\textbf{Question.} In CH$_3$BH$_2$ the empty boron $p$ orbital can mix with the filled C--H bonds of the methyl group. One C--H bond couples to it most strongly when the bond lies in the plane of the $p$ axis and the C--B axis. I therefore expected this hyperconjugation to favour particular torsion angles. Why does the total stabilisation not depend on the angle, why is the first term of the torsional potential sixfold, and why does propene keep a threefold term?

\textbf{Answer.} The three bonds trade their contributions as the methyl group turns, and the sum stays fixed. The orbital model shows this first; symmetry then settles which torsional terms can occur.

\textbf{1. Premises and conventions}

Let $z$ be the C--B axis and let the boron orbital $p=p_x$ have azimuth zero. The methyl group is rigid, has $C_{3v}$ symmetry about $z$, and carries three real, orthonormal, equivalent C--H bond orbitals $b_k$ at azimuths
\begin{equation}
\theta_k=\varphi+\frac{2\pi k}{3},\qquad k=0,1,2 .
\end{equation}
Here $\varphi$ is the torsion angle measured from the $p$ axis. The model contains these three filled orbitals and the empty $p$ orbital. Its energy is the sum of the energies of the occupied orbitals, each counted twice.

The effective one-electron operator $F$ is assumed to commute with rotations $R(\theta)$ about $z$ and with reflections in planes containing $z$. Within the methyl group, $\langle b_k|F|b_k\rangle=\alpha$ and $\langle b_k|F|b_l\rangle=\gamma$ for $k\neq l$. The energy of $p$ is $E_p$.

\textbf{2. Coupling of one bond}

Write a bond orbital at azimuth $\theta$ as $b(\theta)=R(\theta)b(0)$. Since $F$ commutes with $R$,
\begin{equation}
\langle b(\theta)|F|p_x\rangle=\langle b(0)|F|R(-\theta)p_x\rangle
=\cos\theta\,\langle b(0)|F|p_x\rangle-\sin\theta\,\langle b(0)|F|p_y\rangle .
\end{equation}
The last element vanishes, because $b(0)$ is even and $p_y$ is odd under reflection in the $xz$ plane. The same argument with $F$ replaced by the identity gives the overlap. Hence
\begin{equation}
\langle b_k|F|p\rangle=\eta\cos\theta_k,\qquad \langle b_k|p\rangle=s\cos\theta_k ,
\end{equation}
where $\eta$ and $s$ are the values at azimuth zero.

\textbf{3. The degenerate methyl pair}

For an integer $m$, the geometric series gives
\begin{equation}
\sum_{k=0}^{2}e^{im\theta_k}=e^{im\varphi}\sum_{k=0}^{2}e^{2\pi imk/3}
=\begin{cases}3e^{im\varphi}, & m \text{ divisible by } 3,\\ 0, & \text{otherwise.}\end{cases}
\label{eq:sum}
\end{equation}
With $\cos^2\theta=(1+\cos2\theta)/2$ and $\sin\theta\cos\theta=\tfrac12\sin2\theta$, it follows that
\begin{equation}
\sum_k\cos^2\theta_k=\sum_k\sin^2\theta_k=\frac32,\qquad \sum_k\sin\theta_k\cos\theta_k=0 .
\end{equation}
The following combinations are therefore orthonormal:
\begin{equation}
\pi_c=\sqrt{\tfrac23}\sum_k\cos\theta_k\,b_k,\quad
\pi_s=\sqrt{\tfrac23}\sum_k\sin\theta_k\,b_k,\quad
a=\frac{1}{\sqrt3}\sum_k b_k .
\end{equation}
The methyl block of $F$ is $(\alpha-\gamma)$ times the unit matrix plus $\gamma$ times the matrix of ones. The coefficients of $\pi_c$ and $\pi_s$ sum to zero, so both have energy $E_e=\alpha-\gamma$, while $a$ has energy $E_a=\alpha+2\gamma$.

The matrix elements with $p$ are
\begin{equation}
H\equiv\langle\pi_c|F|p\rangle=\sqrt{\tfrac32}\,\eta,\qquad
S\equiv\langle\pi_c|p\rangle=\sqrt{\tfrac32}\,s ,
\end{equation}
and those of $\pi_s$ and $a$ vanish. The torsion angle has disappeared: at each $\varphi$ one member of the pair points along $p$ and takes up the whole interaction.

\textbf{4. The stabilisation}

What remains is a two-level problem,
\begin{equation}
(E_e-E)(E_p-E)-(H-ES)^2=0 .
\label{eq:secular}
\end{equation}
No coefficient contains $\varphi$, so the roots are independent of torsion to all orders in the coupling. To obtain the leading term for $E_p>E_e$, scale $H$ and $S$ by a small number $\lambda$ and rearrange:
\begin{equation}
E_e-E=\frac{\lambda^2(H-ES)^2}{E_p-E} .
\end{equation}
The lower root differs from $E_e$ by order $\lambda^2$. Putting $E=E_e$ on the right therefore changes the result by order $\lambda^4$. Setting $\lambda=1$ in the leading term, the two electrons in this orbital give the stabilisation
\begin{equation}
W=\frac{2(H-E_eS)^2}{\Delta E}=\frac{3(\eta-E_es)^2}{\Delta E},\qquad \Delta E=E_p-E_e .
\label{eq:W}
\end{equation}

\textbf{5. What symmetry allows in CH$_3$BH$_2$}

Now drop the orbital model and let $V(\varphi)$ be the full ground-state energy for a rigid methyl group and a rigid, planar BH$_2$ frame with $C_{2v}$ symmetry about $z$. Turning the methyl group by $2\pi/3$ permutes identical hydrogens. Turning it by $\pi$ is equivalent, after an overall rotation, to turning the frame by $-\pi$, which maps the frame onto itself. Thus
\begin{equation}
V(\varphi+\tfrac{2\pi}{3})=V(\varphi),\qquad V(\varphi+\pi)=V(\varphi) .
\end{equation}
Since $\pi-2\pi/3=\pi/3$, the potential has period $\pi/3$. Reflection in the $xz$ plane adds $V(-\varphi)=V(\varphi)$. The Fourier series is therefore
\begin{equation}
V(\varphi)=\text{const}+\frac{V_6}{2}(1-\cos6\varphi)+\frac{V_{12}}{2}(1-\cos12\varphi)+\dots
\end{equation}
The threefold coefficient $V_3$ is zero, and $V_6$ is the first one allowed.

To see how $V_6$ can arise, relax the axial symmetry of the coupling. Keep the methyl block fixed and set the overlap with $p$ to zero. The coupling $f(\theta)$ must still obey $f(\theta+\pi)=-f(\theta)$ and $f(-\theta)=f(\theta)$, so it contains odd cosines. Take
\begin{equation}
f(\theta)=f_1\cos\theta+f_3\cos3\theta+f_5\cos5\theta .
\end{equation}
By \eqref{eq:sum}, the $f_3$ term is the same for all three bonds and couples to $a$, whereas $f_1$ and $f_5$ couple to the degenerate pair. The squared couplings are
\begin{equation}
\text{pair: }\tfrac32(f_1^2+f_5^2)+3f_1f_5\cos6\varphi,\qquad
a:\ 3f_3^2\cos^2 3\varphi .
\end{equation}
Multiplying each by $-2$, dividing by its energy gap and collecting $\cos6\varphi$ gives, to second order,
\begin{equation}
V_6=\frac{12f_1f_5}{E_p-E_e}+\frac{6f_3^2}{E_p-E_a} .
\end{equation}
With $f_3=f_5=0$ this vanishes, in agreement with Section 4.

\textbf{6. Why propene keeps $V_3$}

In propene let $z$ be the axis from the methyl carbon to its neighbour, with $x$ perpendicular to the molecular plane. The vinyl frame has this plane as a mirror but no twofold axis along $z$. The condition $V(\varphi+\pi)=V(\varphi)$ is lost, and $V(\pi-\varphi)=V(\varphi)$ remains. Together with the threefold period, this permits a term in $\sin3\varphi$.

The orbital model shows its origin. The acceptor is now the empty $\pi^*$ orbital, at energy $E_*>E_e$, again with zero overlap and a fixed methyl block. Mixing with the filled $\pi$ orbital leaves the sum of occupied energies unchanged at second order, since one filled level rises by as much as the other falls. The mirror makes $\pi^*$ odd, so $f(\pi-\theta)=-f(\theta)$. This admits $\sin2\theta$ beside $\cos\theta$:
\begin{equation}
f(\theta)=f_1\cos\theta+f_2\sin2\theta .
\end{equation}
Both terms sum to zero over the three bonds and so couple to the degenerate pair. Using $2\cos\theta\sin2\theta=\sin3\theta+\sin\theta$ and \eqref{eq:sum},
\begin{equation}
\sum_kf(\theta_k)^2=\tfrac32(f_1^2+f_2^2)+3f_1f_2\sin3\varphi .
\end{equation}
Let $\chi=\varphi-\pi/2$ be the torsion from the in-plane C=C direction, placed at azimuth $\pi/2$. Then $\sin3\varphi=-\cos3\chi$, and
\begin{equation}
V=\text{const}+\frac{V_3}{2}(1-\cos3\chi),\qquad V_3=-\frac{12f_1f_2}{E_*-E_e} .
\end{equation}
The threefold term survives as an interference between the two harmonics. It is absent if either amplitude is zero.

\textbf{7. Numerical illustration for CH$_3$BH$_2$}

Take the axial model of Sections 1--4 with assumed parameters $\alpha=-14$ eV, $\gamma=-1$ eV, $E_p=-6$ eV, $\eta=-2$ eV and $s=0.1$. Then $E_e=-13$ eV, $\Delta E=7$ eV and $\eta-E_es=-0.700$ eV. Each bond contributes $2(\eta-E_es)^2\cos^2\theta_k/\Delta E$ to $W$:

\begin{center}
\begin{tabular}{ccccc}
$\varphi$ & $k=0$ (eV) & $k=1$ (eV) & $k=2$ (eV) & $W$ (eV)\\
\hline
$0^\circ$ & 0.140 & 0.035 & 0.035 & 0.210\\
$10^\circ$ & 0.136 & 0.058 & 0.016 & 0.210\\
$20^\circ$ & 0.124 & 0.082 & 0.004 & 0.210
\end{tabular}
\end{center}

The individual shares change with torsion, but their sum does not. Solving \eqref{eq:secular} without the second-order expansion gives a stabilisation $2(E_e-E)=0.201$ eV, again the same at all three angles. In this model, hyperconjugation stabilises CH$_3$BH$_2$ without contributing to its torsional barrier.

The total $W$ stays flat at 0.210 eV while the two partial sums below it rise and fall with torsion. The second-order bond contributions are added one after another: the height of the lowest curve is the share of $k=0$, the gap above it that of $k=1$, and the gap up to $W$ that of $k=2$. The parameters are held at $\alpha=-14$ eV, $\gamma=-1$ eV, $E_p=-6$ eV, $\eta=-2$ eV and $s=0.1$.

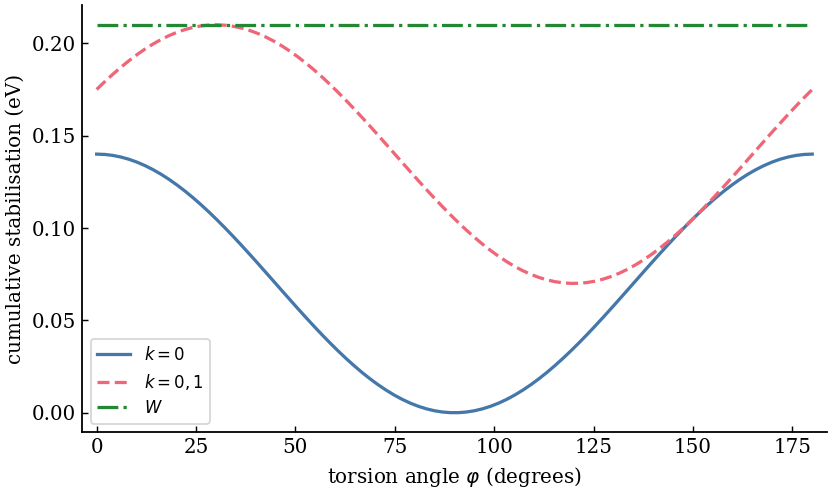

